# Hasegawa bottleneck of local-moment and conduction-electron resonance

## 1. Premises and conventions

A metal has $N$ sites, and a fraction $c$ of them carry a local spin $S$ with g factor $g_s$. The conduction electrons have g factor $g_e$ and a constant density of states $\rho$ per site and per spin direction. Spins are in units of $\hbar$, and a spin $\mathbf S$ has the moment $-g\mu_B\mathbf S$. Besides the band and Zeeman energies, the Hamiltonian contains the isotropic exchange

$$H_{\rm ex}=-\frac{J}{2N}\sum_{j}\sum_{\mathbf k\mathbf k'\alpha\alpha'}e^{i(\mathbf k'-\mathbf k)\cdot\mathbf r_j}\,\mathbf S_j\cdot\boldsymbol\tau_{\alpha\alpha'}\,\psi^\dagger_{\mathbf k\alpha}\psi_{\mathbf k'\alpha'} .\tag{1}$$

Here $\boldsymbol\tau$ are the Pauli matrices, $\psi^\dagger$ creates a band electron, and $J>0$ favours parallel spins.

- **P1.** The spin densities are uniform and paramagnetic. Zeeman energies, including mean exchange fields, are small compared with $k_BT$, which is small compared with the Fermi energy.
- **P2.** $|J\rho|\ll1$. Exchange enters at first order as a mean field and at second order as golden-rule rates. The local spins scatter independently.
- **P3.** Each subsystem is in internal equilibrium at temperature $T$, subject to its instantaneous spin. The rates have no memory and are the same for longitudinal and transverse components.
- **P4.** The lattice relaxes each subsystem toward equilibrium in its instantaneous local field, at the rate $\delta_{sL}$ for the local spins and $\delta_{eL}$ for the electrons.

A mode varying as $e^{(i\omega-\Gamma)t}$ has the resonance frequency $\omega$ and the half width $\Gamma$, both in angular frequency.

## 2. Mean fields

Let $\boldsymbol\sigma_s$ and $\boldsymbol\sigma_e$ be the spins per site of the two subsystems. The average of (1) is $-J\boldsymbol\sigma_s\cdot\boldsymbol\sigma_e$ per site. In a field $\mathbf B$ the local fields, in energy units, are therefore

$$\mathbf h_s=g_s\mu_B\mathbf B-J\boldsymbol\sigma_e,\qquad \mathbf h_e=g_e\mu_B\mathbf B-J\boldsymbol\sigma_s .$$

By P1 the equilibrium response is linear, $\boldsymbol\sigma_i=-a_i\mathbf h_i$ for $i=s,e$. For the local spins, expand the Boltzmann factor of level $M$ and use $\langle M^2\rangle=S(S+1)/3$. For the electrons, the two spin bands move by $\pm h_e/2$, so $n_\uparrow-n_\downarrow=-\rho h_e=2\sigma_e$. Hence

$$a_s=\frac{cS(S+1)}{3k_BT},\qquad a_e=\frac\rho2,\qquad \chi_i=(g_i\mu_B)^2a_i ,$$

where $\chi_s$ and $\chi_e$ are the Curie and Pauli moments per site and per unit field.

Put the static field $B$ along $z$. Define $\hbar\omega_i=g_i\mu_BB$, the static local fields $\hbar\Omega_i$, and

$$\eta_i=Ja_i,\qquad D=1-\eta_s\eta_e .$$

The paramagnetic state is taken to have $D>0$. Inserting $\sigma_{iz}=-a_i\hbar\Omega_i$ in the local fields gives

$$\Omega_s=\omega_s+\eta_e\Omega_e,\qquad \Omega_e=\omega_e+\eta_s\Omega_s ,\tag{2}$$

so that $\Omega_s=(\omega_s+\eta_e\omega_e)/D$ and $\Omega_e=(\omega_e+\eta_s\omega_s)/D$. For $c\to0$, $\eta_s$ vanishes and $\Omega_s=\omega_s+\eta_e\omega_e$. An isolated moment thus has the exchange g shift

$$\Delta g_0=g_e\eta_e=\tfrac12 g_eJ\rho .$$

## 3. Cross relaxation and detailed balance

Measure the departure from local equilibrium by the spin potentials

$$\boldsymbol\xi_i=\mathbf h_i+\boldsymbol\sigma_i/a_i .$$

Take all vectors along $z$. By P3 the local levels have populations $P_M\propto e^{-(h_s-\xi_s)M/k_BT}$, and the two spin bands have chemical potentials $\pm\xi_e/2$ relative to the Fermi level. These distributions reproduce $\sigma_i=a_i(\xi_i-h_i)$.

The spin-flip part of (1) takes $M\to M+1$ while an electron goes from $\uparrow$ to $\downarrow$ and gives up the energy $h_s$. The squared matrix element is $(J/2N)^2A_M$, with $A_M=S(S+1)-M(M+1)$. The sums over initial and final wave vectors supply $(N\rho)^2$ and an integral over Fermi functions $f$:

$$W_{M\to M+1}=\frac{\pi(J\rho)^2}{2\hbar}A_M\,\phi(y),\qquad y=h_s-\xi_e,$$

$$\phi(y)=\int f(E)\,[1-f(E-y)]\,dE=\frac{y}{e^{y/k_BT}-1}.$$

The last step uses $f(E)[1-f(E-y)]=[f(E-y)-f(E)]/(e^{y/k_BT}-1)$, in which the numerator integrates to $y$.

The reverse rate contains $\phi(-y)=\phi(y)e^{y/k_BT}$, and $P_{M+1}=P_Me^{-(h_s-\xi_s)/k_BT}$. The net flow of spin into the local moments is then

$$\dot\sigma_s=c\,\frac{\pi(J\rho)^2}{2\hbar}\,\phi(y)\left[1-e^{(\xi_s-\xi_e)/k_BT}\right]\sum_MA_MP_M .$$

To lowest order in the energies over $k_BT$, $\phi=k_BT$ and $\sum_MA_MP_M=\tfrac23S(S+1)$. Each flip conserves the total spin, so

$$\dot\sigma_s=-\dot\sigma_e=-K(\xi_s-\xi_e),\qquad K=\frac{\pi cS(S+1)(J\rho)^2}{3\hbar}.$$

The excess spin of subsystem $i$ is $a_i\xi_i$, so it is passed to the other subsystem at the rate $K/a_i$. This gives the Korringa rate $\delta_{se}$ and the Overhauser rate $\delta_{es}$:

$$\delta_{se}=\frac K{a_s}=\frac{\pi}{\hbar}(J\rho)^2k_BT,\qquad \delta_{es}=\frac K{a_e}=\frac{2\pi}{3\hbar}\,cS(S+1)J^2\rho .\tag{3}$$

One coefficient $K$ fixes both rates, which is the condition of detailed balance:

$$a_s\delta_{se}=a_e\delta_{es},\qquad\text{or}\qquad \frac{\chi_s\delta_{se}}{g_s^2}=\frac{\chi_e\delta_{es}}{g_e^2}.\tag{4}$$

For equal g factors this reads $\chi_s\delta_{se}=\chi_e\delta_{es}$. Multiplying the first form by $J$ gives $\eta_s\delta_{se}=\eta_e\delta_{es}$.

## 4. Coupled Bloch equations

A spin with energy $\mathbf h\cdot\boldsymbol\sigma$ precesses as $\hbar\dot{\boldsymbol\sigma}=\mathbf h\times\boldsymbol\sigma$, and $\mathbf h_i\times\boldsymbol\sigma_i=\boldsymbol\xi_i\times\boldsymbol\sigma_i$. Adding the cross relaxation in vector form (P3) and the lattice relaxation (P4) gives

$$\dot{\boldsymbol\sigma}_s=\frac1\hbar\,\boldsymbol\xi_s\times\boldsymbol\sigma_s-K(\boldsymbol\xi_s-\boldsymbol\xi_e)-\delta_{sL}a_s\boldsymbol\xi_s ,$$

and the same equation with $s$ and $e$ interchanged.

Linearise about the static state, where $\boldsymbol\xi_i=0$. Let $u_i=\sigma_{ix}+i\sigma_{iy}$, and describe a weak transverse field by $\beta_i=g_i\mu_B(B_x+iB_y)$. The transverse excess spins $w_i=a_i(\xi_{ix}+i\xi_{iy})$ are

$$w_s=u_s-\eta_su_e+a_s\beta_s,\qquad w_e=u_e-\eta_eu_s+a_e\beta_e .\tag{5}$$

In the torque, $\boldsymbol\sigma_i$ takes its static value $-a_i\hbar\Omega_i\hat{\mathbf z}$, so the torque term becomes $i\Omega_iw_i$. Thus

$$\begin{aligned}\dot u_s&=(i\Omega_s-\delta_{se}-\delta_{sL})\,w_s+\delta_{es}\,w_e,\\ \dot u_e&=(i\Omega_e-\delta_{es}-\delta_{eL})\,w_e+\delta_{se}\,w_s .\end{aligned}\tag{6}$$

Add the two equations and use (2). The cross relaxation and the mutual exchange torques cancel, and the total spin $u=u_s+u_e$ obeys

$$\dot u=i\omega_su_s+i\omega_eu_e+i(a_s\Omega_s\beta_s+a_e\Omega_e\beta_e)-\delta_{sL}w_s-\delta_{eL}w_e .\tag{7}$$

## 5. Reduced width and shift

In this section $g_s=g_e=g$, $\omega_s=\omega_e=\omega_0$, $\delta_{sL}=0$ and $\beta_i=0$. Insert $u_i\propto e^{(i\omega_0+z)t}$ in (5) and (6), and use (2):

$$zu_s=-pu_s+qu_e,\qquad zu_e=(p+\eta_e\delta_{eL})u_s-(q+\delta_{eL})u_e .$$

By detailed balance the two complex exchange rates share a factor $\kappa$:

$$p=\delta_{se}+\eta_e\delta_{es}-i\eta_e\Omega_e=(1+\eta_s)\,\delta_{se}\,\kappa,$$

$$q=\delta_{es}+\eta_s\delta_{se}-i\eta_s\Omega_s=(1+\eta_e)\,\delta_{es}\,\kappa,$$

$$\kappa=1-i\theta,\qquad \theta=\frac{\eta_e\omega_0}{D\delta_{se}} .$$

It follows that $p-\eta_eq=D\delta_{se}\kappa$ and $p+q=R\kappa$, where

$$R=(1+\eta_s)\delta_{se}+(1+\eta_e)\delta_{es}=D\delta_{se}+(1+\eta_e)^2\delta_{es}.$$

The determinant of the two equations vanishes when

$$z^2+(R\kappa+\delta_{eL})\,z+D\delta_{se}\delta_{eL}\,\kappa=0 .\tag{8}$$

Two cases can be read off.

- For $c\to0$, (8) factorises as $(z+\delta_{se}\kappa)(z+\delta_{eL})=0$. The first root is the local-moment line, with the Korringa width $\delta_{se}$ and the shift $\eta_e\omega_0$.
- For $\delta_{eL}=0$, $z=0$ is a root at any $c$. Exchange then neither broadens nor shifts the precession of the total spin.

Between these cases, take $\theta^2\ll1$ and write $z=-\Gamma+i\Delta\omega$. As a polynomial in $z$ and $\kappa$, (8) has real coefficients, so $\Gamma$ is even in $\theta$ and $\Delta\omega$ is odd. To first order in $\theta$ the width therefore obeys

$$\Gamma^2-(R+\delta_{eL})\Gamma+D\delta_{se}\delta_{eL}=0 .\tag{9}$$

The left side is positive at $\Gamma=0$ and equals $-D\delta_{se}(1+\eta_e)^2\delta_{es}$ at $\Gamma=D\delta_{se}$. The narrower mode thus has $0<\Gamma<D\delta_{se}$.

For the shift, differentiate (8) with respect to $\kappa$ at $\kappa=1$, $z=-\Gamma$:

$$\frac{dz}{d\kappa}=-\frac{D\delta_{se}\delta_{eL}-R\Gamma}{R+\delta_{eL}-2\Gamma}.$$

By (9) the numerator equals $\Gamma(\delta_{eL}-\Gamma)$. Multiplication by $\kappa-1=-i\theta$ gives $i\Delta\omega$. Together with a rearrangement of (9),

$$\Gamma=\frac{D\delta_{se}\delta_{eL}}{R+\delta_{eL}-\Gamma},\qquad \Delta\omega=\theta\,\Gamma\,\frac{\delta_{eL}-\Gamma}{R+\delta_{eL}-2\Gamma}.\tag{10}$$

Now impose the full set of conditions

$$\theta^2\ll1,\qquad|\eta_e|\ll1,\qquad\eta_s\eta_e\ll1,\qquad\delta_{se}\ll\delta_{es}+\delta_{eL}.\tag{11}$$

Then $D\to1$, and since $\Gamma<\delta_{se}$ both denominators in (10) reduce to $\delta_{es}+\delta_{eL}$. The first equation gives $\Gamma/\delta_{eL}=\delta_{se}/(\delta_{es}+\delta_{eL})\ll1$, so $\Gamma$ drops out of the factor $\delta_{eL}-\Gamma$ in the second. With $\theta\delta_{se}=\eta_e\omega_0$ and $\Delta g=g\,\Delta\omega/\omega_0$,

$$\boxed{\;\Gamma=b\,\delta_{se},\qquad \Delta g=b^2\,\Delta g_0,\qquad b=\frac{\delta_{eL}}{\delta_{es}+\delta_{eL}}\;}\tag{12}$$

The bottleneck factor $b$ is the fraction of the electrons' excess spin that goes to the lattice instead of returning to the local moments. It reduces the width once and the shift twice.

## 6. Full bottleneck

Restore $g_s\ne g_e$ and $\delta_{sL}\neq0$. Let $K\to\infty$ with the other coefficients of (6) fixed, so that $R$ is large compared with $\delta_{sL}$, $\delta_{eL}$, $|\omega_s-\omega_e|$, $|\eta_e\Omega_e|$ and $|\eta_s\Omega_s|$.

In a mode of finite frequency and width, the term $K(\boldsymbol\xi_s-\boldsymbol\xi_e)$ stays finite. The potentials therefore lock: $w_i=a_i\xi$ with a common $\xi$. Solving (5) with $\beta_i=0$, and using $\eta_sa_e=\eta_ea_s$, gives $u_i=\tilde a_i\xi$, where

$$\tilde a_s=\frac{a_s(1+\eta_e)}D,\qquad \tilde a_e=\frac{a_e(1+\eta_s)}D,\qquad \tilde a=\tilde a_s+\tilde a_e=\frac{a_s+a_e+2\eta_ea_s}{D}.$$

Equation (7), which does not contain $K$, becomes $\dot u=(i\bar\omega-\bar\Gamma)u$. With $\hbar\bar\omega=\bar g\mu_BB$,

$$\bar g=\frac{\tilde a_sg_s+\tilde a_eg_e}{\tilde a},\qquad \bar\Gamma=\frac{a_s\delta_{sL}+a_e\delta_{eL}}{\tilde a}.\tag{13}$$

For $|\eta_e|\ll1$ and $\eta_s\eta_e\ll1$, $\tilde a\to a_s+a_e$. If also $|\eta_s|\ll1$, the weights in $\bar g$ become $a_s$ and $a_e$. Replacing $a_i$ by $\chi_i$ changes the normalised weights at first order in $g_s-g_e$, and so changes $\bar g$ at second order. Hence

$$\boxed{\;\bar g=\frac{\chi_sg_s+\chi_eg_e}{\chi_s+\chi_e},\qquad \bar\Gamma=\frac{\chi_s\delta_{sL}+\chi_e\delta_{eL}}{\chi_s+\chi_e}\;}\tag{14}$$

with $\bar g$ correct to first order in $g_s-g_e$ and $\bar\Gamma$ to zeroth order.

**A single line.** The trace of the system (5), (6) shows that the two widths add up to $R+\delta_{sL}+\delta_{eL}$. The width of the second mode therefore grows without bound with $K$.

To find the intensity of the first mode, take equal g factors and a drive $\beta_s=\beta_e=\beta\propto e^{i\omega t}$. Locking now gives $u=\tilde a(\xi-\beta)$, and (2) gives $a_s\Omega_s+a_e\Omega_e=\tilde a\omega_0$. Equation (7) becomes

$$\dot u=(i\omega_0-\bar\Gamma)(u+\tilde a\beta).$$

The moment is $-g\mu_Bu$, so the susceptibility $\chi=\chi'-i\chi''$ for the rotating field is

$$\chi(\omega)=\chi(0)\,\frac{\omega_0+i\bar\Gamma}{\omega_0-\omega+i\bar\Gamma},\qquad \chi''=\chi(0)\,\frac{\omega\bar\Gamma}{(\omega-\omega_0)^2+\bar\Gamma^2},$$

with $\chi(0)=(g\mu_B)^2\tilde a$. One line carries the whole static susceptibility of both subsystems.

**Overlap of the two results.** Take equal g factors, $\delta_{sL}=0$, $\delta_{eL}\ll\delta_{es}$ and $\chi_s\gg\chi_e$. By (4), both (12) and (14) reduce to

$$\Gamma=\frac{\chi_e}{\chi_s}\,\delta_{eL}=\frac{3\rho k_BT}{2cS(S+1)}\,\delta_{eL}.$$

At fixed $\delta_{eL}$ this width is linear in $T$, as the Korringa width is, but it falls as $1/c$ and does not contain $J$.

## 7. Illustration: a model of Gd in LaAl₂

Count one site per La atom, with a fraction $c$ replaced by Gd. All material parameters are assumed, so the results belong to the model and not to the compound. The assumed values are:

- $S$ = 3.5 and $g_s=g_e$ = 2;
- $J$ = 0.03 eV and $\rho$ = 1 eV⁻¹;
- $\delta_{sL}=0$ and $\delta_{eL}=\delta_0+\delta_1c$, with $\delta_0$ = 1.0 × 10¹¹ s⁻¹ and $\delta_1$ = 1.0 × 10¹² s⁻¹.

The conditions are $T$ = 20 K and $B$ = 0.33 T. Widths are quoted in field units, $\Delta B=\hbar\Gamma/g\mu_B$.

Equation (3) gives $\delta_{se}$ = 7.40 × 10⁹ s⁻¹ and $\delta_{es}/c$ = 4.51 × 10¹³ s⁻¹. An isolated moment has $\Delta B$ = 42.1 mT and $\Delta g_0$ = 0.0300. The table compares (12) with the narrower root of the quadratic (8).

| $c$ | $b$ | $\Delta B$ from (12), mT | $\Delta B$ from (8), mT | $\Delta g$ from (12) | $\Delta g$ from (8) |
|---|---|---|---|---|---|
| 0.0001 | 0.957 | 40.3 | 40.1 | 0.0275 | 0.0271 |
| 0.001 | 0.691 | 29.1 | 28.4 | 0.0143 | 0.0134 |
| 0.003 | 0.432 | 18.2 | 17.6 | 0.00560 | 0.00511 |
| 0.01 | 0.196 | 8.25 | 7.88 | 0.00115 | 0.00106 |
| 0.03 | 0.0877 | 3.69 | 3.43 | 2.30 × 10⁻⁴ | 2.13 × 10⁻⁴ |

In the conditions (11), $\eta_e$ = 0.015. The largest values of the other parameters in the table are $\theta^2$ = 0.015, $\eta_s\eta_e$ = 0.041 and $\delta_{se}/(\delta_{es}+\delta_{eL})$ = 0.071. The roots of (8) lie below the values from (12), by up to 7.0 % in width and 8.8 % in shift.

At the highest concentration, $\delta_{eL}/R$ = 0.093. The full-bottleneck width there is 3.74 mT from (13) and 4.02 mT from (14).

The crossover $\delta_{es}=\delta_{eL}$ lies at $c=\delta_0/(\delta_{es}/c-\delta_1)$ = 0.00227. At this concentration (12) gives half the Korringa width and a quarter of the exchange g shift.

How fast does the bottleneck remove the width and the shift as $c$ grows? The figure shows $\Gamma/\delta_{se}$ and $\Delta g/\Delta g_0$ against $c$ at $T$ = 20 K and $B$ = 0.33 T, from (12) and from the narrower root of (8). Both start at the isolated-moment value and drop through the crossover at $c$ = 0.00227, the shift about twice as steeply as the width on the logarithmic axes, and the results from (8) stay just below $b$ and $b^2$.

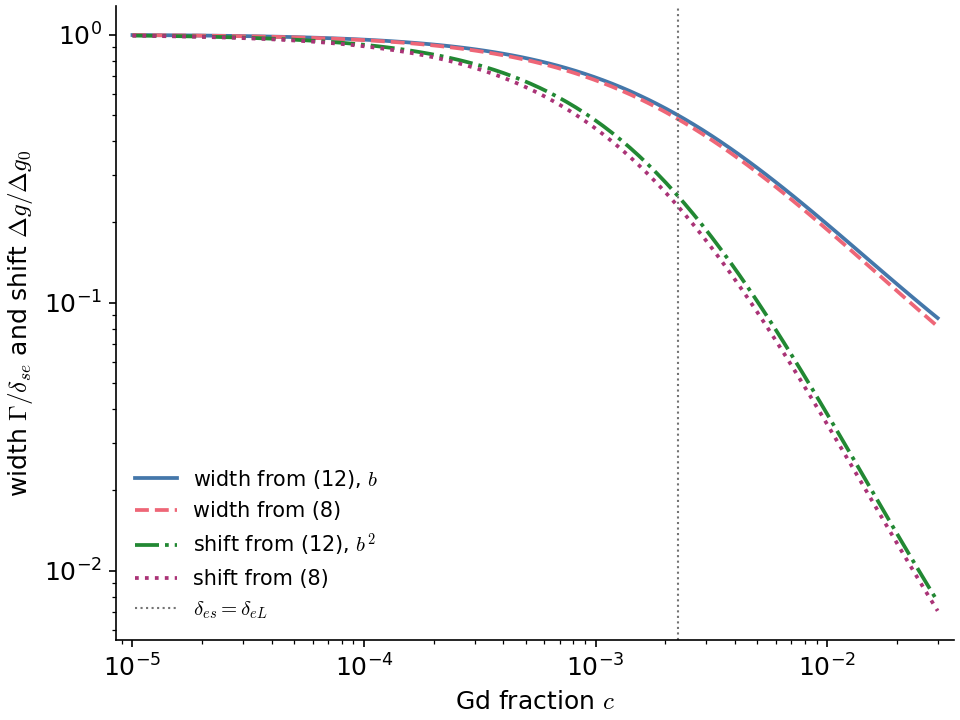

